\section*{Base transit time in a gap-grading quasi-field}

\subsection*{Premises and conventions}

An npn heterojunction bipolar transistor has a neutral p-type base occupying $0<x<W_B$. The emitter edge is at $x=0$, the collector edge at $x=W_B$. Energies are electron energies, $q>0$ is the elementary charge, and $k$ is Boltzmann's constant. The electron particle flux $\Gamma$ is positive towards the collector, so the electron current density along $+x$ is $J_n=-q\Gamma$.

\begin{enumerate}
\item The problem is one-dimensional and steady, at uniform temperature $T$.
\item The gap narrows linearly from emitter to collector by a total $\Delta E>0$:
\begin{equation}
E_g(x)=E_g(0)-\Delta E\,\frac{x}{W_B}.
\label{gap}
\end{equation}
\item The hole density is uniform, and so is the valence-band density of states measured from the band edge. The hole current is zero.
\item Electrons are nondegenerate. Their effective density of states $N_c$ and mobility $\mu_n$ are uniform, and $\mu_n$ does not depend on the field.
\item No electrons recombine or are generated in the base.
\item Electrons leave at $x=W_B$ with effective velocity $v_{\rm exit}$, and none return from the collector:
\begin{equation}
\Gamma=v_{\rm exit}\,n(W_B).
\label{exit}
\end{equation}
\end{enumerate}

The base transit time is defined as the stored electron number per unit area divided by the flux:
\begin{equation}
\tau_B=\frac{1}{\Gamma}\int_0^{W_B}n(x)\,dx .
\label{def}
\end{equation}

\subsection*{Step 1: the force on electrons}

Zero hole current means a flat hole quasi-Fermi level $E_{Fp}$. By premise 3 the hole density is the same strictly monotonic function of $E_v-E_{Fp}$ at every $x$. A uniform hole density therefore fixes $E_v-E_{Fp}$, and $E_v$ is flat too.

The whole grade then appears in the conduction band. With $E_c=E_v+E_g$ and \eqref{gap},
\begin{equation}
-\frac{dE_c}{dx}=\frac{\Delta E}{W_B}.
\label{force}
\end{equation}
This is a force on electrons towards the collector. The force on holes, $dE_v/dx$, is zero. The quantity $\Delta E/(qW_B)$ is the magnitude of the quasi-field.

\subsection*{Step 2: the flux equation}

The electron current follows the gradient of the electron quasi-Fermi level, $J_n=\mu_n n\,dE_{Fn}/dx$. Hence
\begin{equation}
\Gamma=-\frac{\mu_n n}{q}\frac{dE_{Fn}}{dx},
\qquad
E_{Fn}=E_c+kT\ln\frac{n}{N_c}.
\end{equation}
The second relation is Boltzmann statistics. Differentiating it with uniform $N_c$ and $T$, and using \eqref{force}, gives
\begin{equation}
\Gamma=-\frac{\mu_n kT}{q}\frac{dn}{dx}+\frac{\mu_n}{q}\frac{\Delta E}{W_B}\,n .
\end{equation}
The coefficient of $-dn/dx$ is the diffusion coefficient, $D_n=\mu_n kT/q$. Define the grade in thermal units,
\begin{equation}
a=\frac{\Delta E}{kT}.
\end{equation}
Then
\begin{equation}
\Gamma=-D_n\frac{dn}{dx}+v_d\,n,
\qquad
v_d=\frac{D_n a}{W_B},
\label{flux}
\end{equation}
where $v_d$ is the drift velocity in the quasi-field.

\subsection*{Step 3: the electron profile}

By premises 1 and 5, $\Gamma$ is independent of $x$. Rearrange \eqref{flux} and multiply by $e^{-ax/W_B}$:
\begin{equation}
\frac{d}{dx}\left(n\,e^{-ax/W_B}\right)=-\frac{\Gamma}{D_n}\,e^{-ax/W_B}.
\end{equation}
Integrate from $x$ to $W_B$:
\begin{equation}
n(W_B)e^{-a}-n(x)e^{-ax/W_B}
=-\frac{\Gamma W_B}{D_n a}\left(e^{-ax/W_B}-e^{-a}\right).
\end{equation}
Solve for $n(x)$ and insert $n(W_B)=\Gamma/v_{\rm exit}$ from \eqref{exit}:
\begin{equation}
n(x)=\frac{\Gamma W_B}{D_n a}\left[1-e^{-a(1-x/W_B)}\right]
+\frac{\Gamma}{v_{\rm exit}}\,e^{-a(1-x/W_B)} .
\label{profile}
\end{equation}
Since $W_B/(D_n a)=1/v_d$, this is also
\begin{equation}
n(x)=\frac{\Gamma}{v_d}+\left(\frac{\Gamma}{v_{\rm exit}}-\frac{\Gamma}{v_d}\right)e^{-a(1-x/W_B)} .
\label{layer}
\end{equation}
The density is the pure-drift value plus a correction that decays from the collector edge over a length $W_B/a$. It falls towards the collector if $v_d<v_{\rm exit}$ and rises if $v_d>v_{\rm exit}$.

\subsection*{Step 4: the transit time}

With $s=1-x/W_B$, the one integral needed is
\begin{equation}
\int_0^{W_B}e^{-a(1-x/W_B)}dx
=W_B\int_0^1e^{-as}ds
=W_B\,\frac{1-e^{-a}}{a}.
\end{equation}
Insert \eqref{profile} into \eqref{def}. The flux cancels:
\begin{equation}
\boxed{\;
\tau_B=\frac{W_B^2}{D_n a}\left[1-\frac{1-e^{-a}}{a}\right]
+\frac{W_B}{v_{\rm exit}}\,\frac{1-e^{-a}}{a}
\;}
\label{result}
\end{equation}
The first term is the transit time for $v_{\rm exit}\to\infty$, where $n(W_B)=0$. The second is the contribution of the finite exit density.

\subsection*{Step 5: a larger grade shortens the transit}

Write $(1-e^{-as})/a=\int_0^s e^{-at}dt$ in the first part of \eqref{profile}, integrate over $s$ from 0 to 1, and exchange the order of integration. For fixed $t$, $s$ runs from $t$ to 1, which gives a factor $1-t$. Thus
\begin{equation}
\tau_B=\frac{W_B^2}{D_n}\int_0^1(1-t)e^{-at}dt
+\frac{W_B}{v_{\rm exit}}\int_0^1e^{-at}dt .
\label{integral}
\end{equation}
Differentiate under the integral signs:
\begin{equation}
\frac{d\tau_B}{da}=-\frac{W_B^2}{D_n}\int_0^1t(1-t)e^{-at}dt
-\frac{W_B}{v_{\rm exit}}\int_0^1t\,e^{-at}dt<0 .
\end{equation}
At fixed $W_B$, $D_n$ and $v_{\rm exit}$, the transit time falls strictly with $a$.

\subsection*{Step 6: limits}

\textbf{Small grade.} Expand $e^{-at}=1-at+\dots$ in \eqref{integral} and integrate term by term:
\begin{equation}
\tau_B=\frac{W_B^2}{2D_n}+\frac{W_B}{v_{\rm exit}}
-a\left(\frac{W_B^2}{6D_n}+\frac{W_B}{2v_{\rm exit}}\right)+O(a^2).
\end{equation}
At $a=0$ this leaves the diffusion time plus the exit term,
\begin{equation}
\tau_0=\frac{W_B^2}{2D_n}+\frac{W_B}{v_{\rm exit}} .
\label{zero}
\end{equation}

\textbf{Large grade.} As $a\to\infty$ at fixed $W_B$, $D_n$ and $v_{\rm exit}$, $(1-e^{-a})/a$ tends to $1/a$ in leading order. Both terms of \eqref{result} then fall as $1/a$:
\begin{equation}
\tau_B\simeq\frac{1}{a}\left(\frac{W_B^2}{D_n}+\frac{W_B}{v_{\rm exit}}\right).
\end{equation}
Compare this with the drift time $W_B/v_d=W_B^2/(D_n a)$:
\begin{equation}
\lim_{a\to\infty}\frac{\tau_B}{W_B/v_d}=1+\frac{D_n}{W_B v_{\rm exit}} .
\end{equation}
A large grade alone does not reduce $\tau_B$ to the drift time. That also requires $v_{\rm exit}\gg D_n/W_B$. The extra part is the charge in the layer of thickness $W_B/a$ at the collector edge, described by \eqref{layer}.

\subsection*{Numerical illustration}

Take a model SiGe base with $W_B=20$ nm and $\Delta E=100$ meV at $T=300$ K. The diffusion coefficient $D_n=4$ cm$^2$/s and the exit velocity $v_{\rm exit}=100$ nm/ps are assumed parameters.

The thermal energy is $kT=25.9$ meV, so
\begin{equation}
a=3.87,\qquad \frac{1-e^{-a}}{a}=0.253.
\end{equation}
The force on an electron is $\Delta E/W_B=5.00$ meV/nm, and the drift velocity is $v_d=77.4$ nm/ps. This is below $v_{\rm exit}$, so the electron density falls towards the collector.

The two terms of \eqref{result} give
\begin{equation}
\tau_B=0.193\ \text{ps}+0.0506\ \text{ps}=0.244\ \text{ps}.
\end{equation}
Without the grade, and with the same $W_B$, $D_n$ and $v_{\rm exit}$, \eqref{zero} gives $\tau_0=0.700$ ps. In this model the grade shortens the base transit time by a factor of 2.87.

Step 6 gives the limits of $\tau_B$ for small and large grades; they are plotted here with the full result \eqref{result} against $\Delta E$, at fixed $W_B=20$ nm, $T=300$ K, $D_n=4$ cm$^2$/s and $v_{\rm exit}=100$ nm/ps. With increasing grade, $\tau_B$ falls from near $\tau_0$ and approaches the large-grade limit, which lies above the drift time $W_B/v_d$ by the constant factor $1+D_n/(W_Bv_{\rm exit})=1.20$.

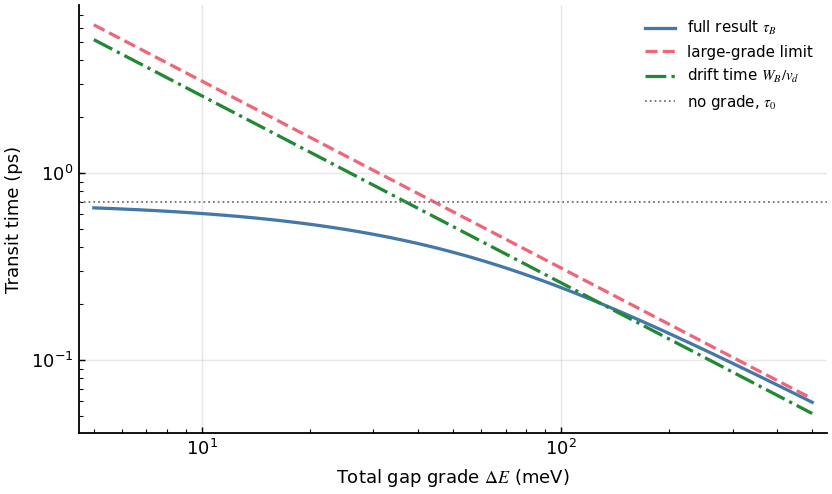

